# Massieu, Planck and grand Massieu functions

The Massieu, Planck and grand Massieu functions are Legendre transforms of the entropy $S$ that replace one or two of the variables $U$, $V$ and $N$ by the corresponding $1/T$, $P/T$ or $\mu/T$. This text derives the three functions with their differentials, evaluates them for a monatomic ideal gas, and applies them to copper vapour in a deposition chamber.

## 1. Premises and conventions

The system is a one-component fluid in equilibrium, with internal energy $U$, volume $V$ and number of atoms $N$. The chemical potential $\mu$ is counted per atom, and $T>0$. Three premises are used.

1. $S(U,V,N)$ is twice differentiable, and $dU = T\,dS - P\,dV + \mu\,dN$.
2. $S$ is extensive: $S(cU,cV,cN)=c\,S(U,V,N)$ for every $c>0$.
3. $S$ is strictly concave in $(U,V)$ at fixed $N$, and in $(U,N)$ at fixed $V$, on convex domains.

Solving premise 1 for $dS$ gives

$$dS=\frac1T\,dU+\frac PT\,dV-\frac{\mu}{T}\,dN. \qquad (1)$$

The partial derivatives of $S$ are therefore $1/T$, $P/T$ and $-\mu/T$. Differentiating premise 2 with respect to $c$ and setting $c=1$ gives the Euler relation

$$S=\frac{U}{T}+\frac{PV}{T}-\frac{\mu N}{T}. \qquad (2)$$

The gradient of a strictly concave function takes each value at most once. Premise 3 therefore allows $U$ to be replaced by $1/T$, the pair $(U,V)$ by $(1/T,P/T)$, and the pair $(U,N)$ by $(1/T,\mu/T)$ as independent variables.

## 2. Massieu function: replace $U$ by $1/T$

Subtract from $S$ the product of $U$ and its conjugate $1/T$:

$$J=S-\frac UT=-\frac{U-TS}{T}=-\frac FT,$$

where $F=U-TS$ is the Helmholtz energy. The product rule gives

$$d\!\left(\frac UT\right)=\frac1T\,dU+U\,d\!\left(\frac1T\right).$$

Subtracting this from (1) cancels the $dU$ terms:

$$\boxed{dJ=-U\,d\!\left(\frac1T\right)+\frac PT\,dV-\frac\mu T\,dN} \qquad (3)$$

The transform is also a maximum. At fixed $T$, $V$ and $N$, let a trial energy $U'$ vary in $S(U',V,N)-U'/T$. This expression is strictly concave in $U'$, and its slope vanishes where $\partial S/\partial U'=1/T$, which is at $U'=U$. Its largest value is therefore $J$.

A second derivative of (3), with $d(1/T)=-dT/T^2$, gives the heat capacity at constant volume, $C_V=(\partial U/\partial T)_{V,N}$:

$$\left(\frac{\partial^2J}{\partial(1/T)^2}\right)_{V,N}=-\left(\frac{\partial U}{\partial(1/T)}\right)_{V,N}=T^2C_V.$$

## 3. Planck function: replace $V$ by $P/T$ as well

Subtract the second conjugate product:

$$Y=S-\frac UT-\frac{PV}{T}=-\frac GT,$$

where $G=U-TS+PV$ is the Gibbs energy. Since $Y=J-V(P/T)$, its differential is

$$dY=dJ-\frac PT\,dV-V\,d\!\left(\frac PT\right).$$

Inserting (3) cancels the $dV$ terms:

$$\boxed{dY=-U\,d\!\left(\frac1T\right)-V\,d\!\left(\frac PT\right)-\frac\mu T\,dN} \qquad (4)$$

Here the coefficient of $d(1/T)$ is $-U$, because $P/T$ is the variable held fixed. To hold $P$ fixed instead, expand

$$d\!\left(\frac PT\right)=P\,d\!\left(\frac1T\right)+\frac1T\,dP.$$

With the enthalpy $H=U+PV$, equation (4) becomes

$$dY=-H\,d\!\left(\frac1T\right)-\frac VT\,dP-\frac\mu T\,dN,$$

and $d(1/T)=-dT/T^2$ turns this into

$$\boxed{dY=\frac{H}{T^2}\,dT-\frac VT\,dP-\frac\mu T\,dN} \qquad (5)$$

Equations (4) and (5) describe the same function. The energy in the temperature term is $U$ at fixed $P/T$ and $H$ at fixed $P$.

## 4. Grand Massieu function: replace $U$ and $N$

The entropy derivative conjugate to $N$ is $-\mu/T$, so subtracting its product with $N$ adds $\mu N/T$:

$$\Psi=S-\frac UT+\frac{\mu N}{T}=\frac{PV}{T}.$$

The last equality is the Euler relation (2). Since $\Psi=J+N(\mu/T)$,

$$d\Psi=dJ+\frac\mu T\,dN+N\,d\!\left(\frac\mu T\right),$$

and inserting (3) cancels the $dN$ terms:

$$\boxed{d\Psi=-U\,d\!\left(\frac1T\right)+\frac PT\,dV+N\,d\!\left(\frac\mu T\right)} \qquad (6)$$

The definitions also give $J-Y=PV/T$, hence $J=Y+\Psi$.

| Function | Definition | Natural variables |
|---|---|---|
| Massieu | $J=-F/T$ | $1/T,\;V,\;N$ |
| Planck | $Y=-G/T$ | $1/T,\;P/T,\;N$ |
| Grand Massieu | $\Psi=PV/T$ | $1/T,\;V,\;\mu/T$ |

## 5. Monatomic ideal gas

Take atoms of mass $m$ with $g$ internal states of equal energy. The energy zero is an atom at rest in one of these states. For a dilute, non-relativistic ideal gas the Sackur–Tetrode law reads

$$S=Nk_B\left[\ln\!\left\{\frac{gV}{N}\left(\frac{4\pi mU}{3Nh^2}\right)^{3/2}\right\}+\frac52\right].$$

Scaling $U$, $V$ and $N$ together leaves the logarithm unchanged, so premise 2 holds. For premise 3, the second derivatives are

$$S_{UU}=-\frac{3Nk_B}{2U^2},\quad S_{VV}=-\frac{Nk_B}{V^2},\quad S_{UV}=0,\quad S_{NN}=-\frac{5k_B}{2N},\quad S_{UN}=\frac{3k_B}{2U}.$$

The $(U,V)$ matrix is diagonal with negative entries. The $(U,N)$ matrix has negative diagonal entries and determinant $3k_B^2/(2U^2)>0$. Both are negative definite, so $S$ is strictly concave in each pair.

The first derivatives with respect to $U$ and $V$ are

$$\frac1T=\frac{3Nk_B}{2U},\qquad \frac PT=\frac{Nk_B}{V},$$

so $U=\tfrac32Nk_BT$, $PV=Nk_BT$ and $H=\tfrac52Nk_BT$. Define the thermal wavelength $\lambda=h/\sqrt{2\pi mk_BT}$. Inserting $U$ turns the factor $4\pi mU/(3Nh^2)$ into $1/\lambda^2$. The derivative with respect to $N$ is then

$$-\frac\mu T=k_B\ln\frac{gV}{N\lambda^3}.$$

Subtracting $U/T=\tfrac32Nk_B$ from $S$, and then $PV/T=Nk_B$, gives

$$J=Nk_B\left[\ln\frac{gV}{N\lambda^3}+1\right],\qquad Y=Nk_B\ln\frac{gk_BT}{P\lambda^3}.$$

Solving the expression for $\mu/T$ for $N$ and using $\Psi=Nk_B$ gives

$$\Psi=\frac{k_B\,gV}{\lambda^3}\,e^{\mu/(k_BT)}.$$

These forms confirm the coefficients. Since $\lambda^{-3}\propto T^{3/2}$, the Planck function at fixed $P$ and $N$ varies as $\tfrac52Nk_B\ln T$. Its temperature derivative is $\tfrac52Nk_B/T=H/T^2$, as (5) requires. At fixed $P/T$ it varies as $\tfrac32Nk_B\ln T$, with derivative $U/T^2$, as (4) requires.

## 6. Numerical illustration: copper vapour

A deposition chamber holds copper vapour at $T_1=$ 1500 K and $P_1=$ 1 Pa in a volume of 1000 cm³. The vapour is modelled as a monatomic ideal gas with atomic mass 63.546 amu and an assumed number of internal states $g=$ 2.

**State functions.** The ideal-gas law gives $N=$ 4.83 × 10¹⁶ atoms, and the thermal wavelength is 5.65 pm. The ratio $N\lambda^3/(gV)$ is 4.37 × 10⁻¹⁵, far below 1, so the dilute-gas premise is met. The formulas of section 5 give:

| Quantity | Value in J/K |
|---|---|
| $\Psi=PV/T$ | 6.67 × 10⁻⁷ |
| $Y=-G/T$ | 2.204 × 10⁻⁵ |
| $J=-F/T$ | 2.271 × 10⁻⁵ |
| $S=J+U/T$ | 2.371 × 10⁻⁵ |

**Heating.** The same atoms are now heated to $T_2=$ 1600 K in two ways. The ratio $N\lambda^3/(gV)$ falls along both paths, because $\lambda$ decreases and $V$ does not.

*At constant pressure*, the volume expands and (5) applies with $dP=0$:

$$\Delta Y=\int_{T_1}^{T_2}\frac{H}{T^2}\,dT=\frac52Nk_B\ln\frac{T_2}{T_1}.$$

The result is 1.08 × 10⁻⁷ J/K.

*At constant volume*, $P/T=Nk_B/V$ stays fixed and (4) applies with $d(P/T)=0$:

$$\Delta Y=\int_{T_1}^{T_2}\frac{U}{T^2}\,dT=\frac32Nk_B\ln\frac{T_2}{T_1}.$$

The result is 6.45 × 10⁻⁸ J/K, with the pressure rising to 1.07 Pa.

Evaluating $Y=Nk_B\ln[gk_BT/(P\lambda^3)]$ at the end points reproduces both changes. Their ratio is $H/U=5/3$: the constraint on the chamber decides whether enthalpy or internal energy sets the change of the Planck function.

$T_2$ is varied in the plot of $\Delta Y$ for the two heating paths, which start from the same vapour at $T_1=$ 1500 K, $P_1=$ 1 Pa and a volume of 1000 cm³. Both curves rise from zero, and the gap between them widens with $T_2$ while their ratio stays at 5/3.

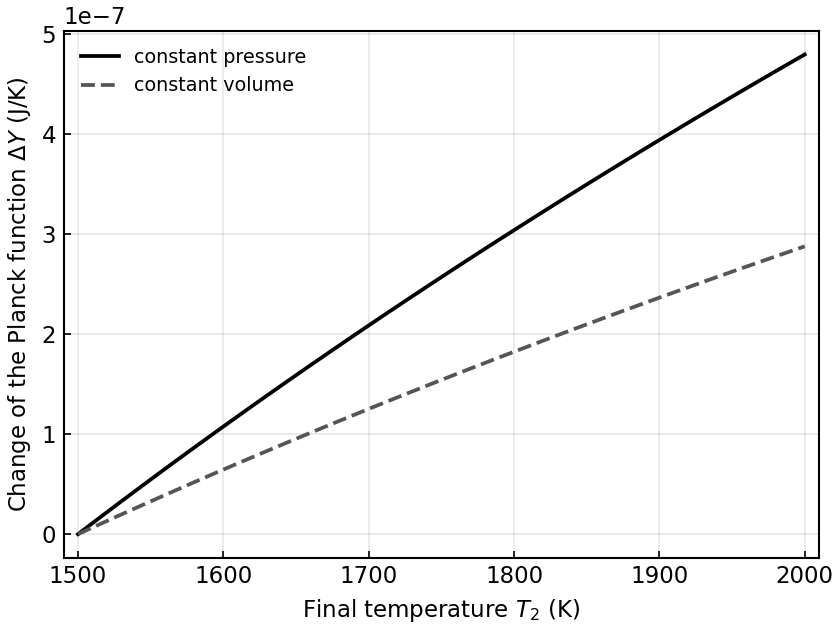

